Particle number under steady nucleation and coagulation

1. Premises and conventions

Trimethylaluminium and water vapour mix in an inlet, and alumina nuclei appear in the gas. N(t) denotes the number of particles per unit volume of gas at time t. A nucleus counts as one particle from the moment it forms. The premises are:

(a) The gas parcel under study is well mixed and keeps its volume.
(b) Nuclei form at a constant rate J > 0 per unit volume and time.
(c) Any two particles in a parcel of volume V meet and merge with probability K/V per unit time. The kernel K > 0 has the unit volume per time and does not depend on particle size or on time.
(d) Each merger turns two particles into one. Particles do not break up, evaporate or reach a wall.
(e) The parcel holds many particles, NV ≫ 1, and their sizes are uncorrelated, so that mean densities describe it.
(f) The gas is clean at the start: N(0) = 0.

Growth by deposition of vapour on existing particles is allowed. It changes their size but neither their number nor, by premise (c), their kernel.

2. The number balance

The parcel contains NV particles and therefore NV(NV − 1)/2 distinct pairs. Each pair merges at the rate K/V. Division by V gives the number of mergers per unit volume and time:

K N (N − 1/V)/2 → K N²/2 for NV ≫ 1.

The factor 1/2 comes from counting each pair once. Since each merger lowers the particle number by one,

dN/dt = J − K N²/2.   (1)

The same equation follows from a balance that keeps track of composition. Let n_k be the density of particles made from k original nuclei, so that N = Σ n_k with k = 1, 2, 3, … Then

dn_k/dt = J δ_{k,1} + (K/2) Σ_{i=1}^{k−1} n_i n_{k−i} − K n_k N.   (2)

Here δ_{k,1} is 1 for k = 1 and 0 otherwise. The first term adds fresh nuclei. The second adds particles formed from partners i and k − i, and its factor 1/2 removes the double counting of the ordered pairs. The third removes particles of class k that merge with any partner.

The sums over k are taken to converge and to allow differentiation term by term. In the summed gain term every ordered pair (i, j) occurs once, so the double sum equals (Σ n_i)(Σ n_j) = N². Summing (2) gives

dN/dt = J + K N²/2 − K N² = J − K N²/2,

which is (1). The total number therefore obeys a closed equation, and the size distribution is not needed to find it.

3. The plateau

A constant solution of (1) requires J = K N²/2. Its positive root is

N∞ = √(2J/K).   (3)

With this symbol, (1) becomes

dN/dt = (K/2)(N∞² − N²).   (4)

The right-hand side is a polynomial in N, so the solution through a given starting value is unique. The constant N∞ is itself a solution. The solution that starts at N = 0 therefore cannot reach N∞ at any finite time, since two solutions would then meet. At N = 0 the slope is J > 0, and for 0 ≤ N < N∞ the slope stays positive. Hence N rises and satisfies 0 ≤ N < N∞ at all finite t ≥ 0.

4. Solution from a clean gas

Because N∞² − N² is positive, (4) may be divided by it and integrated from the clean gas to time t:

∫₀^N dy/(N∞² − y²) = K t/2.

The substitution y = N∞ s gives dy = N∞ ds, and the left-hand side becomes

(1/N∞) ∫₀^{N/N∞} ds/(1 − s²) = (1/N∞) artanh(N/N∞).

The last step uses d(artanh s)/ds = 1/(1 − s²) and artanh 0 = 0. Therefore

artanh(N/N∞) = K N∞ t/2.

The coefficient of t is

K N∞/2 = (K/2) √(2J/K) = √(JK/2).

Define the time scale τ and the scaled time x by

τ = √(2/(JK)),   x = t/τ = t √(JK/2).   (5)

The result is

N(t) = √(2J/K) tanh(t √(JK/2)) = N∞ tanh x.   (6)

Differentiation confirms it: dN/dt = (N∞/τ)(1 − tanh² x). Since N∞/τ = J and J tanh² x = J N²/N∞² = K N²/2, equation (1) is recovered.

5. Early and late times

The expansion tanh x = x − x³/3 + … inserted in (6) gives

N = J t − J² K t³/6 + …   (7)

The leading term counts the nuclei formed. The next term is the first loss by coagulation: inserting N = J t into the loss rate K N²/2 and integrating over time gives J² K t³/6.

For late times, the identity 1 − tanh x = 2/(e^{2x} + 1) gives

N∞ − N = 2N∞/(e^{2x} + 1).   (8)

The distance from the plateau thus tends to zero, with the leading form 2N∞ e^{−2t/τ}. A fraction f of the plateau, with 0 < f < 1, is reached at t_f = τ artanh f.

6. Dependence on the nucleation rate

At fixed K, equation (3) gives N∞ ∝ √J. Four times the nucleation rate doubles the plateau number. At a finite time the argument of the hyperbolic tangent also depends on J. The local exponent at fixed t and K follows from ln N = ½ ln(2J/K) + ln tanh x and from d ln x/d ln J = 1/2:

p = ∂ln N/∂ln J = 1/2 + (x/2)/(sinh x cosh x) = 1/2 + x/sinh 2x.   (9)

The series sinh(2x)/x = 2[1 + (2x)²/3! + (2x)⁴/5! + …] rises from 2 without bound. Hence p falls from 1 at x → 0 to 1/2 at x → ∞. The number is proportional to J before coagulation acts and to √J on the plateau.

For a finite change from J to 4J, the scaled time doubles from x to 2x. With tanh 2x = 2 tanh x/(1 + tanh² x), the ratio of the particle numbers at the same t is

N(4J)/N(J) = 2 tanh 2x/tanh x = 4/(1 + tanh² x).   (10)

This ratio lies between 4 and 2 for finite x > 0.

7. Nuclei per particle

A constant number does not mean constant particles. Let M = Σ k n_k be the density of original nuclei, counted whether they are still separate or already merged. Multiplying (2) by k and summing gives

dM/dt = J + (K/2) Σ_i Σ_j (i + j) n_i n_j − K N M.

The double sum equals 2NM, so the coagulation terms cancel. From a clean gas, M = J t. The mean number of original nuclei in one particle is therefore

g = M/N = J t/(N∞ tanh x) = x/tanh x,   (11)

where J τ = N∞ was used. Since tanh x → 1, g approaches x at late times: the mean content of a particle grows in proportion to time while the particle number stays at its plateau. The number of mergers per unit volume up to time t is M − N = J t − N(t).

8. Transfer to a flowing inlet

Consider steady plug flow with uniform velocity u along z, with constant gas density and without axial diffusion. Clean gas enters at z = 0, and J and K have the same values along the whole inlet. Over a slice of thickness dz, the change in particle flux u dN equals the net source (J − K N²/2) dz. Thus

u dN/dz = J − K N²/2.   (12)

With t = z/u this is (1), and the inlet condition is (f). Equation (6) then gives the particle number at position z.

9. Numerical illustration: alumina particles in a mixing inlet

A model inlet for trimethylaluminium and water has length L = 10 cm and gas velocity u = 1 m/s. The nucleation rate is assumed to be J = 10¹² cm⁻³ s⁻¹, and the coagulation kernel is assumed to be K = 10⁻⁹ cm³/s. The numbers that follow belong to this model.

The residence time is L/u = 0.100 s. Equation (5) gives τ = 0.0447 s, so the scaled time at the outlet is x = 2.24. The plateau from (3) is

N∞ = √(2J/K) = 4.47 × 10¹⁰ cm⁻³.

The particle number at the outlet from (6) is

N(L) = N∞ tanh x = 4.37 × 10¹⁰ cm⁻³,

or 97.7 % of the plateau. Nine tenths of the plateau is reached at z = uτ artanh(9/10) = 6.58 cm, inside the inlet.

Up to the outlet, J L/u = 1.00 × 10¹¹ nuclei have formed per cm³ of gas, and 5.63 × 10¹⁰ mergers per cm³ have taken place. By (11), a particle leaving the inlet contains 2.29 original nuclei on average.

The particle number N(z) from (6) is compared with the density of nuclei formed, J z/u, and with the plateau N∞ along the model inlet, at fixed J = 10¹² cm⁻³ s⁻¹, K = 10⁻⁹ cm³/s and u = 1 m/s. Near the entrance N follows the nuclei formed, then it bends over towards the plateau. The widening gap between the two curves is the number of mergers per unit volume of gas.

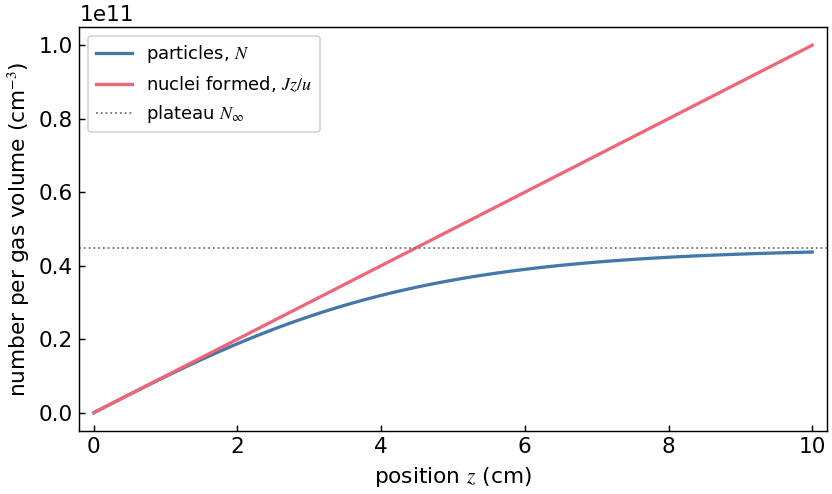

If the nucleation rate is raised to 4J with K and u unchanged, the outlet number becomes 8.94 × 10¹⁰ cm⁻³. It rises by the factor 2.05, in agreement with (10), while the plateau rises by the factor 2. The local exponent (9) at the original nucleation rate is p = 0.551.